# First-order energy focusing in a single-stage reflectron

A single-stage reflectron is a time-of-flight analyser made of a field-free drift path and an ion mirror with one uniform retarding field. In secondary-ion mass spectrometry it converts the arrival time of an ion into a mass, so a dependence of that time on the ion's energy broadens the mass peak. This page derives the flight time as a function of energy and shows that its first derivative vanishes when the total field-free path $L$ is four times the mean penetration depth $d$ into the mirror. It then finds the remaining relative time error, whose leading term is $\varepsilon^2/8$ for a relative energy deviation $\varepsilon$, and the mass resolving power that follows from it.

## Premises and conventions

1. **Ion.** The ion is a point particle of constant mass $m$ and charge $q>0$ that obeys Newtonian mechanics. The electrostatic force of the mirror is the one force acting on it: the model contains no collisions, no forces between ions and no gravity.
2. **Geometry.** The motion is along one axis $z$, normal to the entrance plane of the mirror. That plane is $z=0$, and $z$ increases into the mirror.
3. **Start.** The extraction time is set to zero. Every ion leaves the same source plane at time zero, directed towards the mirror, and already has its full kinetic energy $K$.
4. **Drift path.** The ion travels a distance $L_1$ from the source plane to the mirror and a distance $L_2$ from the mirror to the detector plane. Both legs are field-free and at zero potential. The symbol $L$ means their sum, $L=L_1+L_2$.
5. **Mirror.** The mirror has length $D$, and its back electrode is held at a constant potential $U>0$. Inside it the potential is $\phi(z)=Ez$, where $E=U/D$ is the magnitude of the retarding field. The entrance plane is an ideal transparent grid at which the field steps from zero to this magnitude.
6. **Energy.** A reference energy $K_0<qU$ is chosen, and the relative energy deviation $\varepsilon$ is defined by $K=K_0(1+\varepsilon)$. The ions considered have $0<K<qU$.

The flight time from source to detector is written $t(\varepsilon)$. The reference ion has $\varepsilon=0$ and flight time $t_0=t(0)$. The time error is $\delta t=t(\varepsilon)-t_0$, so a positive $\delta t$ means a late arrival. **First-order energy focusing** means that $\mathrm{d}t/\mathrm{d}\varepsilon=0$ at $\varepsilon=0$.

## Step 1: Speed in the drift region

By premise 3 the ion enters the first leg with kinetic energy $K=\tfrac12mv^2$, and by premise 4 its speed does not change there. Solving for the speed and inserting premise 6 gives

$$
v=v_0\sqrt{1+\varepsilon},\qquad v_0=\sqrt{\frac{2K_0}{m}}, \tag{1}
$$

where $v_0$ is the speed of the reference ion.

## Step 2: Motion in the mirror

The force in the mirror is $-q\,\mathrm{d}\phi/\mathrm{d}z=-qE$. The ion therefore has a constant acceleration of magnitude $a=qE/m$, directed back towards the entrance. Let $\tau$ be the time elapsed since the ion crossed the entrance plane. Integrating Newton's law twice, with initial position zero and initial velocity $v$, gives

$$
\dot z=v-a\tau,\qquad z=v\tau-\tfrac12a\tau^2. \tag{2}
$$

The ion turns round when $\dot z=0$, that is at $\tau=v/a$. Substituting this time into $z$ gives the penetration depth

$$
z_{\mathrm t}=\frac{v^2}{2a}=\frac{K}{qE}=d\,(1+\varepsilon),\qquad d=\frac{K_0}{qE}. \tag{3}
$$

Here $d$ is the penetration depth of the reference ion. Because $z_{\mathrm t}$ is linear in $K$, $d$ is also the mean penetration depth of a group of ions whose mean energy is $K_0$. The ion turns before reaching the back electrode if $z_{\mathrm t}<D$. With $E=U/D$ this is the inequality $K<qU$ of premise 6, so every ion considered is reflected.

The ion leaves the mirror at the nonzero root of $z(\tau)=0$, which is $\tau=2v/a$. Its velocity at that moment is $v-2v=-v$, so it starts the second leg with the speed it had on the first. Equation (3) for the reference ion gives $a=v_0^2/(2d)$. Using this and equation (1), the time spent in the mirror is

$$
t_{\mathrm M}=\frac{2v}{a}=\frac{4d\,v}{v_0^2}=\frac{4d}{v_0}\,(1+\varepsilon)^{1/2}. \tag{4}
$$

The factor 4 is the product of two factors of 2. The reference ion covers the depth $d$ twice, and under constant deceleration from $v_0$ to rest its time-averaged speed is $v_0/2$.

## Step 3: Total flight time

Both drift legs are covered at the same speed $v$, so together they take

$$
t_{\mathrm D}=\frac{L_1+L_2}{v}=\frac{L}{v_0}\,(1+\varepsilon)^{-1/2}. \tag{5}
$$

The drift time depends on the two legs through their sum, so the way $L$ is divided between them does not affect any result below. Adding equations (4) and (5) gives the flight time and its reference value:

$$
t(\varepsilon)=\frac{1}{v_0}\left[L\,(1+\varepsilon)^{-1/2}+4d\,(1+\varepsilon)^{1/2}\right],\qquad t_0=\frac{L+4d}{v_0}. \tag{6}
$$

The two terms change in opposite directions with energy. An ion with $\varepsilon>0$ crosses the drift region sooner than the reference ion, but it penetrates deeper into the mirror and spends longer there.

## Step 4: The focusing condition

The quantities $L$, $d$ and $v_0$ are fixed by the instrument and the reference ion, so they are constants when equation (6) is differentiated with respect to $\varepsilon$:

$$
\frac{\mathrm{d}t}{\mathrm{d}\varepsilon}=\frac{1}{2v_0}\left[-L\,(1+\varepsilon)^{-3/2}+4d\,(1+\varepsilon)^{-1/2}\right]. \tag{7}
$$

At $\varepsilon=0$ the derivative equals $(4d-L)/(2v_0)$. First-order energy focusing is therefore equivalent to

$$
\boxed{L=4d}. \tag{8}
$$

By equations (4) and (5), this condition makes the reference ion spend equal times in the drift region and in the mirror. Its total flight time is then $t_0=2L/v_0$.

Inserting $d=K_0/(qE)$ into equation (8) gives the field and the back-electrode potential that produce the focus:

$$
E_{\mathrm f}=\frac{4K_0}{qL},\qquad U_{\mathrm f}=E_{\mathrm f}D=\frac{4K_0D}{qL}. \tag{9}
$$

The mass does not appear in equation (9). One mirror setting thus focuses ions of all masses that share the same ratio $K_0/q$. At this setting the reflection condition $z_{\mathrm t}<D$ becomes $D>L(1+\varepsilon)/4$.

## Step 5: The residual time error

Set $4d=L$ in equation (6) and divide by $t_0=2L/v_0$:

$$
\frac{t}{t_0}=\frac12\left[(1+\varepsilon)^{-1/2}+(1+\varepsilon)^{1/2}\right]=\frac{2+\varepsilon}{2\sqrt{1+\varepsilon}}. \tag{10}
$$

For $|\varepsilon|<1$ the binomial series of the two terms converge, and they read

$$
(1+\varepsilon)^{-1/2}=1-\frac{\varepsilon}{2}+\frac{3\varepsilon^2}{8}-\frac{5\varepsilon^3}{16}+O(\varepsilon^4),
$$

$$
(1+\varepsilon)^{1/2}=1+\frac{\varepsilon}{2}-\frac{\varepsilon^2}{8}+\frac{\varepsilon^3}{16}+O(\varepsilon^4).
$$

In their sum the linear terms cancel, the quadratic terms give $\varepsilon^2/4$ and the cubic terms give $-\varepsilon^3/4$. Halving the sum and subtracting 1 leaves

$$
\boxed{\frac{\delta t}{t_0}=\frac{\varepsilon^2}{8}-\frac{\varepsilon^3}{8}+O(\varepsilon^4)}. \tag{11}
$$

The denominator $t_0$ is the whole flight time, drift and mirror together.

A closed form fixes the sign of the error and its departure from the leading term. Write $s=\sqrt{1+\varepsilon}$, which is positive. Equation (10) gives $\delta t/t_0=(s+1/s)/2-1=(s-1)^2/(2s)$. Since $\varepsilon=(s-1)(s+1)$, we can replace $s-1$ by $\varepsilon/(s+1)$ and obtain

$$
\frac{\delta t}{t_0}=\frac{\varepsilon^2}{8}\cdot\frac{4}{s\,(1+s)^2}. \tag{12}
$$

This expression is positive for every allowed $\varepsilon\neq0$. The reference ion therefore arrives first, and ions of the same mass with either higher or lower energy arrive later. The second factor equals 1 at $s=1$ and decreases as $s$ increases. Hence $\varepsilon^2/8$ overestimates the relative delay for $\varepsilon>0$ and underestimates it for $\varepsilon<0$.

## Step 6: The second-order term cannot be removed as well

To examine all choices of $L$ and $d$ at once, define $w=4d/(L+4d)$. This is the fraction of the reference flight time spent in the mirror, and it lies between 0 and 1. Equation (6) and the two binomial series give

$$
\frac{t}{t_0}=(1-w)(1+\varepsilon)^{-1/2}+w\,(1+\varepsilon)^{1/2}
=1+\left(w-\frac12\right)\varepsilon+\frac{3-4w}{8}\,\varepsilon^2+O(\varepsilon^3). \tag{13}
$$

The linear coefficient vanishes at $w=1/2$, which is equation (8), and the quadratic coefficient is then $1/8$. The quadratic coefficient vanishes at $w=3/4$, where the linear coefficient is $1/4$. No value of $w$ cancels both, so a mirror that satisfies premise 5 cannot focus to second order under the other premises. Scaling $L$ and $d$ by a common factor leaves $w$ unchanged, so a longer instrument has the same relative time error.

## Step 7: From time error to mass resolving power

At fixed charge, energy and mirror field, the mass enters equation (6) through the factor $1/v_0$, which is proportional to $\sqrt m$. Calibrate the mass scale with ions of the reference energy. An ion of true mass $m$ that arrives at time $t$ is then assigned the apparent mass $m_{\mathrm a}=m\,(t/t_0)^2$, where $t_0$ is the reference time for mass $m$. Squaring equation (10) and using $(2+\varepsilon)^2=4(1+\varepsilon)+\varepsilon^2$ gives

$$
\frac{m_{\mathrm a}}{m}=1+\frac{\varepsilon^2}{4(1+\varepsilon)}. \tag{14}
$$

Let the energies fill the band $-b\le\varepsilon\le b$, with half-width $0<b<1$ and with all ions reflected. The derivative of $\varepsilon^2/(1+\varepsilon)$ is $\varepsilon(2+\varepsilon)/(1+\varepsilon)^2$, which has the sign of $\varepsilon$ throughout the band. The apparent mass is thus smallest at $\varepsilon=0$ and largest at one of the edges. That edge is $\varepsilon=-b$, because it has the smaller denominator in equation (14). The peak therefore extends from $m$ to $m\,[1+b^2/(4(1-b))]$.

We define the resolving power as $R=m/\Delta m$, where $\Delta m$ is the mass difference at which the full peaks of masses $m$ and $m+\Delta m$ just touch. Both species have the same charge and the same energy band. The heavier peak begins at $m+\Delta m$, and equating this to the upper end of the lighter peak gives

$$
R_{\mathrm{refl}}=\frac{4(1-b)}{b^2}. \tag{15}
$$

For a straight drift path without a mirror, equation (5) is the whole flight time, and $m_{\mathrm a}/m=1/(1+\varepsilon)$. The peaks touch when the fastest heavy ion arrives with the slowest light ion, that is when $(m+\Delta m)/(1+b)=m/(1-b)$. Solving gives $\Delta m/m=2b/(1-b)$, and so

$$
R_{\mathrm{lin}}=\frac{1-b}{2b},\qquad \frac{R_{\mathrm{refl}}}{R_{\mathrm{lin}}}=\frac{8}{b}. \tag{16}
$$

## Step 8: An error in the mirror field

Suppose the field is set to $E=E_{\mathrm f}(1+\eta)$, with a relative setting error $\eta>-1$. By equation (9) this field focuses the energy $K_*=qEL/4=K_0(1+\eta)$. The choice of reference energy was free, so equation (14) applies with $K_*$ as the reference and with $\varepsilon$ replaced by $(K-K_*)/K_*=(\varepsilon-\eta)/(1+\eta)$. If $t_*$ is the flight time at energy $K_*$, the substitution gives

$$
\left(\frac{t}{t_*}\right)^2=1+\frac{(\varepsilon-\eta)^2}{4(1+\eta)(1+\varepsilon)}. \tag{17}
$$

A field error thus moves the earliest arrival to $\varepsilon=\eta$. For $\eta=\pm b$ the earliest ion lies at one edge of the band and the latest at the other, $\varepsilon=\mp b$. The fraction in equation (17) is then $b^2/(1-b^2)$. Provided that the whole band is still reflected, the resolving power becomes

$$
R_{\mathrm{off}}=\frac{1-b^2}{b^2}=\frac{1+b}{4}\,R_{\mathrm{refl}}. \tag{18}
$$

## Range of validity

The results hold for non-relativistic, independent ions moving along one axis, with a common start time and start plane, zero extraction time, a field-free drift path and a uniform static mirror field behind an ideal grid. Equations (10), (12) and (14) require $L=4d$ and $0<K<qU$. The series (11) requires $|\varepsilon|<1$ in addition. The series (13) holds for any $L$ and $d$, with $0<K<qU$ and $|\varepsilon|<1$. The resolving powers refer to the mass difference at which the full peaks produced by the energy band just touch under these premises.

## Numerical illustration: Si⁺ ions

Take $^{28}\mathrm{Si}^+$ ions with a given mass of 27.9769 amu and one elementary charge. The reference energy is 2 keV and the energy deviation is ±1 %, or ±20 eV. The model analyser has an assumed total field-free path of 1 m and an assumed mirror length of 0.3 m. The times and settings below belong to this model.

Equation (8) requires a mean penetration depth of 250 mm. Equation (9) then gives a mirror field of 8000 V/m and a back-electrode potential of 2400 V. The reference speed from equation (1) is 1.175 × 10⁵ m/s. The reference flight time is 17028 ns, of which 8514 ns is spent in the drift region and an equal time in the mirror.

The table follows from equations (3), (4), (5) and (12), with time changes measured from the reference ion.

| Quantity | Lower energy | Higher energy |
|---|---|---|
| Kinetic energy (eV) | 1980 | 2020 |
| Penetration depth (mm) | 247.5 | 252.5 |
| Change in drift time (ns) | 42.893 | -42.254 |
| Change in mirror time (ns) | -42.678 | 42.465 |
| Net delay $\delta t$ (ns) | 0.215 | 0.211 |
| Relative delay $\delta t/t_0$ | 1.263 × 10⁻⁵ | 1.238 × 10⁻⁵ |

Both ions turn before the back electrode, and both arrive after the reference ion. The leading term $\varepsilon^2/8$ is 1.250 × 10⁻⁵, which lies between the two relative delays in the table and corresponds to a delay of 0.213 ns.

For a band that fills the interval between these two energies, equation (15) gives a resolving power of 39600, or a full peak width of 7.06 × 10⁻⁴ amu. A mirror field set too high or too low by 1 % still reflects the whole band and lowers the resolving power to 9999, by equation (18). A straight drift path gives a resolving power of 49.5 and a just-resolved mass difference $\Delta m$ of 0.565 amu, by equation (16). The mirror tuned to $L=4d$ therefore raises the resolving power for these ions by a factor of 800.

The plot below shows the time error $\delta t$ from equation (6) against $\varepsilon$ for these ions, with $K_0$ = 2 keV and $L$ = 1 m, at the focusing field and at fields 1 % higher and lower; each curve is measured from the arrival of the $\varepsilon=0$ ion at the same field. At the focusing field the minimum lies at the centre of the band, and both edges, marked at ±1 %, arrive about 0.21 ns late. A field error $\eta=\pm b$ moves the minimum to one edge, which makes the spread of arrival times across the band about four times as large.

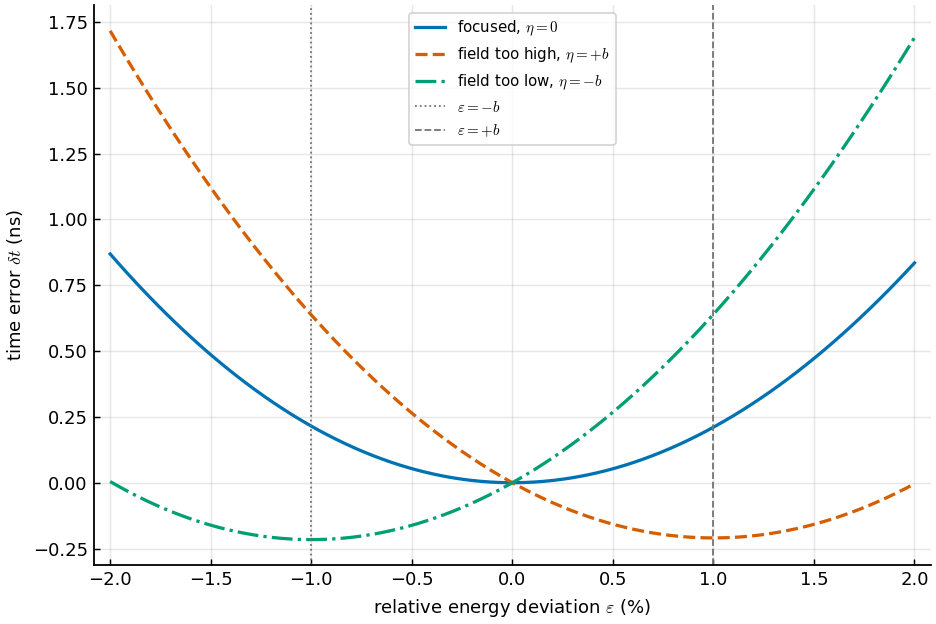

